# Cubic symmetry in the Ni K pre-edge of NiO: what if the holes are not pure $e_g$?

A 1s to 3d quadrupole (E2) transition in a cubic crystal has an intensity that depends on how the beam and its polarization are oriented. This guide derives that dependence, locates the step that uses cubic symmetry, and then drops the assumption. Try each prediction before reading on.

## Conventions and model

The axes $x,y,z$ lie along the cubic axes. The unit vectors $\mathbf e$ (linear polarization, real) and $\mathbf k$ (beam direction) are perpendicular. All 3d orbitals share one radial function, so the radial integral drops out of every fraction below.

The model Ni$^{2+}$ ion has a high-spin $3d^8$ ground state, taken as a single determinant. One spin channel is full; the other has two empty 3d orbitals. Spin–orbit coupling is left out. Intensity means the E2 intensity integrated over the pre-edge, with the photon-energy prefactor held constant.

## Step 1: split the operator

Define

$$a_i=e_ik_i,\qquad b_x=e_yk_z+e_zk_y\ \text{ and cyclic}.$$

Then

$$(\mathbf e\cdot\mathbf r)(\mathbf k\cdot\mathbf r)=\sum_i a_i x_i^2+b_x\,yz+b_y\,zx+b_z\,xy .$$

Since $\sum_i a_i=\mathbf e\cdot\mathbf k=0$, the first sum is a pure $e_g$ function. The remaining terms are $t_{2g}$.

**Predict:** what fraction of the strength is $e_g$?

On the unit sphere, $\langle x^4\rangle=1/5$ and $\langle x^2y^2\rangle=1/15$. With $\sum_i a_i=0$, the mean squares of the two parts are $2\sum_i a_i^2/15$ and $\sum_i b_i^2/15$. For perpendicular unit vectors, $2\sum_i a_i^2+\sum_i b_i^2=1$. The fractions are therefore

$$w=2\sum_i e_i^2k_i^2\quad(e_g),\qquad 1-w=\sum_i b_i^2\quad(t_{2g}).$$

For $\mathbf k=(\cos\phi,\sin\phi,0)$ and $\mathbf e=(-\sin\phi,\cos\phi,0)$, both vectors turn in the (001) plane and $w=\sin^2 2\phi$.

In a powder average, each of five orthonormal d orbitals receives 1/5 of the strength, by rotational invariance. The two $e_g$ orbitals receive $w=2/5$.

## Step 2: find the assumption

The split in Step 1 is geometry. To turn it into a spectrum, sum over the final states. Closure gives the sum of squared transition amplitudes into the empty orbitals. As a fraction $W$ of the total strength,

$$W=\sum_{h}|\langle h|q\rangle|^2 ,$$

where $|q\rangle$ is the normalized angular function of the operator.

**Pause:** where does cubic symmetry enter?

It enters in the choice of $h$. A cubic field does not mix $e_g$ with $t_{2g}$, so with $t_{2g}$ filled the holes are pure $e_g$ and $W=w$.

Now take NiO at 300 K. This is below its Néel temperature of 523 K (compiled value, Fischer 2009). Type II antiferromagnetic order stacks ferromagnetic (111) planes with alternating spin, which singles out one $\langle111\rangle$ axis. Symmetry then permits a trigonal field at the Ni site. Consider one domain with axis [111] and a field of symmetry $D_{3d}$.

## Step 3: let the orbitals mix

Under $D_{3d}$, the $e_g$ pair has a partner pair inside $t_{2g}$ with the same symmetry:

| $e_g$ orbital, up to normalization | partner in $t_{2g}$, up to normalization |
|---|---|
| $2z^2-x^2-y^2$ | $2xy-yz-zx$ |
| $x^2-y^2$ | $yz-zx$ |

Both rows transform alike, so one real coupling $V$ serves both. Let $\Delta>0$ be the energy of the $e_g$ pair above its partner pair before coupling, in the spin channel with the holes. The third $t_{2g}$ orbital stays filled. The upper, empty pair is

$$|h\rangle=\cos\theta\,|e_g\rangle+\sin\theta\,|\text{partner}\rangle,\qquad \tan2\theta=\frac{2V}{\Delta}.$$

**Predict:** is the first change in intensity linear or quadratic in $\theta$?

Amplitudes add before squaring, so a linear interference term can appear. Projecting $|q\rangle$ on the two pairs gives

$$W=w\cos^2\theta+\Big[\sum_i b_i^2-\tfrac13\Big(\sum_i b_i\Big)^2\Big]\sin^2\theta+\sqrt2\,\sin2\theta\sum_i a_ib_i .$$

To first order, $\theta=V/\Delta$ and

$$\boxed{\,W=w+2\sqrt2\,\frac{V}{\Delta}\sum_i a_ib_i\,}$$

This is the first correction to the cubic result.

## Step 4: test it on the (001) scan

**Predict:** how does the curve $\sin^2 2\phi$ change?

Here $a_z=0$, while $b_z=\cos2\phi$ is the one component of $b$ that can differ from zero. Hence $\sum_i a_ib_i=0$, and the linear term vanishes at every $\phi$. What remains is

$$W=\cos^2\theta\,\sin^22\phi+\tfrac23\sin^2\theta\,\cos^22\phi .$$

The zeros of the cubic curve fill in to $\tfrac23\sin^2\theta$, a second-order change.

## Step 5: choose a scan that shows the linear term

Send the beam along $[1\bar10]$, perpendicular to the trigonal axis, and rotate the polarization about it:

$$\mathbf k=\frac{(1,-1,0)}{\sqrt2},\qquad \mathbf e=\Big(\frac{\sin\psi}{\sqrt2},\frac{\sin\psi}{\sqrt2},\cos\psi\Big).$$

The cubic result is $w=\sin^2\psi$. The operator now has amplitude $\sin\psi$ on the normalized $x^2-y^2$ orbital and $-\cos\psi$ on its partner.

**Predict:** what does mixing do to the curve?

The overlap with the mixed hole is $\sin\psi\cos\theta-\cos\psi\sin\theta$, so

$$W=\sin^2(\psi-\theta).$$

The whole curve shifts by the mixing angle and keeps its shape.

Compared with pure $e_g$ holes, mixed holes give the same curve of $W$ against $\psi$, moved to larger $\psi$ by $\theta=$ 10.9°. The beam stays along $[1\bar10]$, and the ratio $V/\Delta=$ 0.2 is chosen large for illustration, to make the shift easy to see.

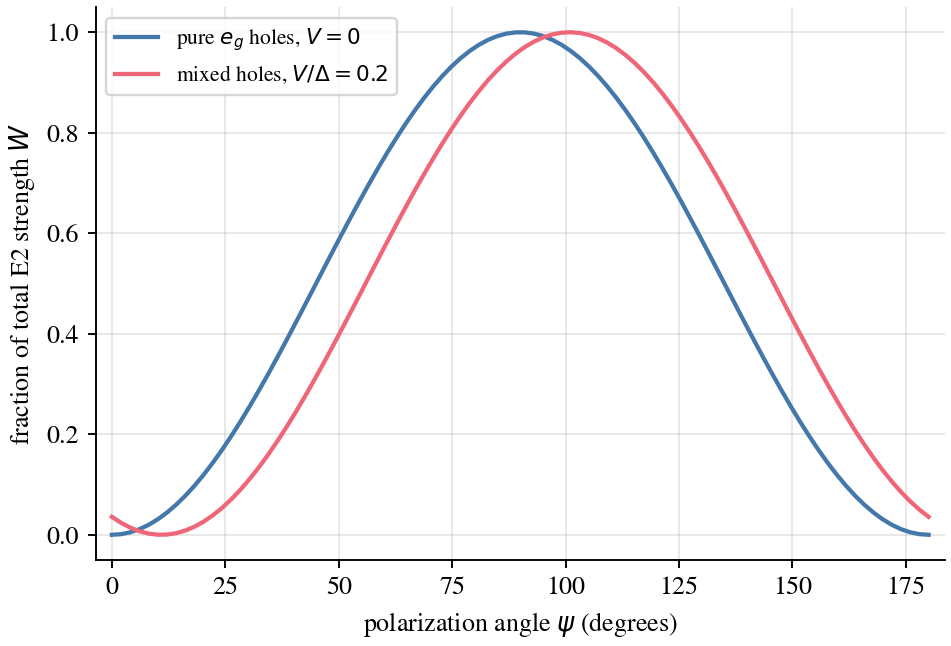

## Step 6: put in a size

For the NiO model, take an assumed coupling $V=$ 20 meV and an assumed separation $\Delta=$ 1 eV. These give $\theta=$ 0.0200 rad, or 1.15°. The sizes below belong to this model:

- **Polarization scan, beam along $[1\bar10]$:** the curve shifts by 1.15°. At $\psi=\pi/4$, the intensity falls from 1/2 to 0.480, a relative change of 4.00 %.
- **Scan in the (001) plane:** the intensity at $\phi=0$ rises from zero to 2.66 × 10⁻⁴ of the total E2 strength.

## Step 7: average over domains

**Predict:** what survives if all four $\langle111\rangle$ domains have equal volume?

Changing the domain axis reverses the signs of two of the three $b_i$ in the formula for $W$. Over the four domains, each $b_i$ averages to zero, so the linear term cancels. The mean of $(\sum_i b_i)^2$ is $\sum_i b_i^2=1-w$, which leaves

$$\overline W=w+\sin^2\theta\left(\tfrac23-\tfrac53w\right).$$

As $0\le w\le1$, the correction has magnitude at most $\sin^2\theta$, here 4.00 × 10⁻⁴.

Finally, set $w=2/5$: the bracket is zero. The powder average stays at 2/5 for any $\theta$, because the holes are still two orthonormal d orbitals. Trigonal mixing thus redistributes the intensity over angle without changing its orientational mean.